# Inverse-time current decay from self-limiting trapping

A constant voltage $V$ lies across an oxide of thickness $d$ and permittivity $\varepsilon$. The cathode is at $x=0$ and the anode at $x=d$. Electrons tunnel from the cathode into the oxide, and some are captured there. The captured charge lowers the field at the cathode, which lowers the current, which slows further capture. The problems below turn this feedback into a law for the current as a function of time.

**Conventions.**

- $q>0$ is the elementary charge.
- $F$ is the magnitude of the electric field, which drives electrons towards the anode.
- $J$ is the magnitude of the electron current density injected at the cathode.
- $n$ is the number of trapped electrons per unit area, with $n=0$ at $t=0$.
- $F_0=V/d$ and $J_0$ are the cathode field and the current density at $t=0$.

**Premises.** All traps lie in one plane at $x=x_t$, and the trapped charge is treated as uniform over that plane. Captured electrons stay captured, no new traps form, and there is no other charge in the oxide.

## Problem 1: Field at the cathode

Find the cathode field $F_c$ when $n$ electrons per unit area are trapped at $x_t$ and the voltage is held at $V$.

**Solution.** The field has one value $F_c$ between cathode and trap plane, and another value $F_a$ between trap plane and anode. The trapped charge per unit area is $-qn$. Gauss's law across the plane gives

$$F_a-F_c=\frac{qn}{\varepsilon}.$$

The fixed voltage requires

$$F_c x_t+F_a(d-x_t)=V.$$

Inserting $F_a=F_c+qn/\varepsilon$ into the second equation and dividing by $d$ gives

$$F_c=F_0-s\,n,\qquad s=\frac{q}{\varepsilon}\left(1-\frac{x_t}{d}\right).$$

Each trapped electron lowers the cathode field. The effect is largest for traps near the cathode and vanishes for traps at the anode.

## Problem 2: Exponential loss of current

The injected current follows the Fowler–Nordheim law $J=A F_c^2\exp(-B/F_c)$, with $A$ and $B$ independent of the field. The barrier is triangular with height $\phi$ (an energy), the electron mass in the oxide is $m$, and the image force is left out.

(a) Find $B$ from the tunnelling exponent.

(b) Show that to first order in $n$ the logarithm of the current falls linearly, so that $J=J_0e^{-bn}$, and find $b$.

**Solution.** (a) For an electron at the cathode Fermi level, the barrier at distance $x$ is $\phi-qF_cx$. It ends at $w=\phi/(qF_c)$. The semiclassical (WKB) exponent is

$$\frac{2}{\hbar}\int_0^w\sqrt{2m(\phi-qF_cx)}\,dx
=\frac{2w\sqrt{2m\phi}}{\hbar}\int_0^1\sqrt{1-y}\,dy ,$$

where $y=x/w$. The last integral is $2/3$. Setting the exponent equal to $B/F_c$ gives

$$B=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar q}.$$

This form requires $w<x_t$, so that the electron leaves the barrier before it reaches the trap plane.

(b) The logarithm of the current is $\ln J=\ln A+2\ln F_c-B/F_c$. Its derivative with respect to $F_c$ is $2/F_c+B/F_c^2$. Since $dF_c/dn=-s$, the slope at $n=0$ is

$$\left.\frac{d\ln J}{dn}\right|_{n=0}=-b,\qquad
b=s\left(\frac{2}{F_0}+\frac{B}{F_0^2}\right)=\frac{s}{F_0}(\beta+2),\qquad \beta=\frac{B}{F_0}.$$

Keeping the term linear in $n$ gives $\ln(J/J_0)=-bn$, which is the stated exponential.

To see what has been dropped, write $\delta=sn/F_0$ for the fractional loss of cathode field. The full expression is

$$\ln\frac{J}{J_0}=2\ln(1-\delta)-\frac{\beta\delta}{1-\delta}
=-(\beta+2)\delta-(\beta+1)\delta^2-\dots$$

The first term is $-bn$. The exponential form therefore requires $\delta\ll1$ and $(\beta+1)\delta^2\ll1$.

## Problem 3: Capture rate

There are $N$ traps per unit area, each with capture cross-section $\sigma$, and $\sigma N\ll1$. Find the capture rate, and reduce it to $dn/dt=cJ$ for traps that are far from full.

**Solution.** The electron flux is $J/q$. The probability that a passing electron is captured is $\sigma(N-n)$, which is at most $\sigma N$. Because $\sigma N\ll1$, the flux at the trap plane can be set equal to the injected flux. Hence

$$\frac{dn}{dt}=\frac{\sigma J}{q}(N-n).$$

For $n\ll N$ the bracket becomes $N$, and

$$\frac{dn}{dt}=cJ,\qquad c=\frac{\sigma N}{q}.$$

The constant $c$ is the number of electrons trapped per unit of injected charge.

## Problem 4: The decay law

Combine $dn/dt=cJ$ with $J=J_0e^{-bn}$ and find $n(t)$ and $J(t)$.

**Solution.** Substitution gives one equation for $n$:

$$\frac{dn}{dt}=cJ_0e^{-bn}.$$

Separate the variables and integrate from the empty state:

$$\int_0^n e^{bn'}\,dn'=\frac{e^{bn}-1}{b}=cJ_0t.$$

Therefore $e^{bn}=1+bcJ_0t$. With

$$t_0=\frac{1}{bcJ_0}$$

the trapped density and the current are

$$\boxed{\,n(t)=\frac1b\ln\!\left(1+\frac{t}{t_0}\right),\qquad
J(t)=\frac{J_0}{1+t/t_0}\,}$$

The trapping is self-limiting: $n$ grows logarithmically although the supply of empty traps has been treated as constant. The slowdown comes from the falling current.

## Problem 5: Reading the law from a current trace

(a) Find a plot in which the law is a straight line.

(b) Find the slope on a log–log plot and the current for $t\gg t_0$.

(c) Find the charge injected up to time $t$.

**Solution.** (a) The reciprocal of the current is

$$\frac1J=\frac1{J_0}+bc\,t.$$

A plot of $1/J$ against $t$ is a straight line with intercept $1/J_0$ and slope $bc$. The ratio of intercept to slope is $t_0$.

(b) Differentiating $\ln J=\ln J_0-\ln(1+t/t_0)$ gives

$$\frac{d\ln J}{d\ln t}=-\frac{t}{t+t_0}.$$

The slope starts at 0 and tends to $-1$. For $t\gg t_0$,

$$J\simeq\frac{J_0t_0}{t}=\frac{1}{bc\,t}.$$

At given $b$ and $c$, this inverse-time tail does not depend on $J_0$.

(c) The injected charge per unit area is

$$Q(t)=\int_0^tJ\,dt'=J_0t_0\ln\!\left(1+\frac{t}{t_0}\right)=\frac{n(t)}{c}.$$

This agrees with the meaning of $c$ found in Problem 3.

## Problem 6: A check that keeps the dropped terms

Return to the full Fowler–Nordheim current and to the finite number of traps. Find the time $T$ needed to reach a given $n$, and show that it exceeds the time given by the decay law. Take $0<n<N$ and $sn<F_0$.

**Solution.** Let $u=bn$. Problem 2 gives $\delta=u/(\beta+2)$, and the full current ratio is

$$j(u)=(1-\delta)^2\exp\!\left(-\frac{\beta\delta}{1-\delta}\right).$$

The full capture rate from Problem 3 is $dn/dt=cJ_0\,j(u)\,(1-n/N)$. Multiplying by $b$ and separating variables gives

$$T=t_0\int_0^{u}\frac{du'}{j(u')\left[1-u'/(bN)\right]}.$$

For $0<\delta<1$ we have $\ln(1-\delta)<-\delta$ and $1/(1-\delta)>1$. Hence $\ln j<-(\beta+2)\delta=-u$, so $1/j>e^{u}$. The square bracket is below 1, which raises the integrand further. It follows that

$$T>t_0\int_0^ue^{u'}du'=t_0(e^u-1),$$

and the right-hand side is the time given by the decay law. Both dropped effects delay the trapping.

## Problem 7: A 20 nm oxide at 20 V

A model SiO$_2$ layer of thickness 20 nm has a constant 20 V across it. The model uses these assumed parameters:

| Assumed parameter | Value |
|---|---|
| relative permittivity $\varepsilon/\varepsilon_0$ | 4 |
| barrier height $\phi$ | 3 eV |
| electron mass in the oxide $m/m_e$ | 0.5 |
| trap-plane position $x_t/d$ | 0.5 |
| capture cross-section $\sigma$ | 10⁻¹⁸ cm² |
| trap density $N$ | 10¹⁴ cm⁻² |
| initial current density $J_0$ | 0.001 A/cm² |

The value of $J_0$ fixes the prefactor $A$, which is then not needed separately. Find $t_0$, follow the current up to 30 s, and check the premises.

**Solution.** *Field and sensitivity.* The initial field is $F_0=$ 1 V/nm. Problem 2 gives $B=$ 25.1 V/nm, so $\beta=$ 25.1. The current sensitivity is

$$b=\frac{s}{F_0}(\beta+2)=\text{61.3}\ \text{nm}^2 .$$

The current therefore falls by a factor $e$ for every $1/b=$ 1.63 × 10¹² trapped electrons per cm².

*Time constant.* The capture probability of an electron crossing the empty trap plane is $\sigma N=$ 1.00 × 10⁻⁴, which gives $c=$ 6.24 × 10¹⁴ electrons per coulomb. Then

$$t_0=\frac1{bcJ_0}=\text{2.61}\ \text{s}.$$

The current has dropped to one tenth of $J_0$ when $1+t/t_0=10$, that is, at $t=9t_0=$ 23.5 s.

*Current trace.* The first three columns below follow from the decay law. The last column is the time $T$ from Problem 6, at which the model with the dropped terms restored reaches the same $n$.

| $t$ (s) | $n$ (cm⁻²) | $J$ (A/cm²) | $T$ (s) |
|---|---|---|---|
| 1 | 5.29 × 10¹¹ | 7.23 × 10⁻⁴ | 1.00 |
| 3 | 1.25 × 10¹² | 4.66 × 10⁻⁴ | 3.05 |
| 10 | 2.57 × 10¹² | 2.07 × 10⁻⁴ | 10.6 |
| 30 | 4.12 × 10¹² | 8.01 × 10⁻⁵ | 35.4 |

At 30 s the log–log slope is $-t/(t+t_0)=$ −0.920. The inverse-time tail approached by the law is $J\simeq K/t$ with $K=1/(bc)=$ 0.00261 C/cm².

Currents that start at different levels approach the same inverse-time tail, and the larger $J_0$ is, the earlier the current bends towards it. The curves show the decay law for three values of $J_0$, with the voltage, the thickness and all other parameters kept at the values given above, together with the tail $K/t$.

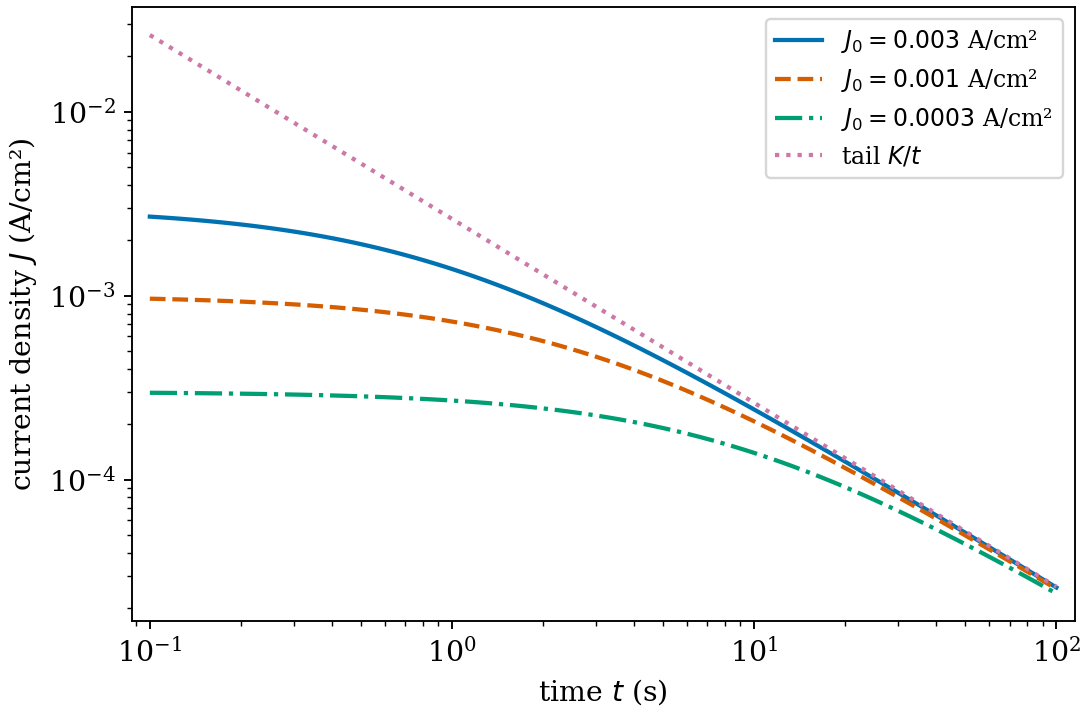

*Premises.* At the largest $n$ in the table:

- The occupied fraction of traps is $n/N=$ 0.0412, below one tenth.
- The cathode field has fallen by the fraction $\delta=$ 0.0931, and the first dropped term in $\ln J$ has magnitude $(\beta+1)\delta^2=$ 0.226.
- The barrier ends at $w=$ 3.31 nm, in front of the trap plane at 10 nm. Since $w$ grows as $F_c$ falls, this holds at all earlier times too.

*Effect on the current.* The two descriptions can also be compared at one common time, $T=$ 35.4 s. The model with the dropped terms gives 6.25 × 10⁻⁵ A/cm² there, and the decay law gives 6.88 × 10⁻⁵ A/cm². Their ratio is 0.908.

In the decay law, the initial current $J_0$, the current sensitivity $b$ and the capture constant $c$ enter the normalised current $J/J_0=1/(1+t/t_0)$ through the single time $t_0=1/(bcJ_0)$.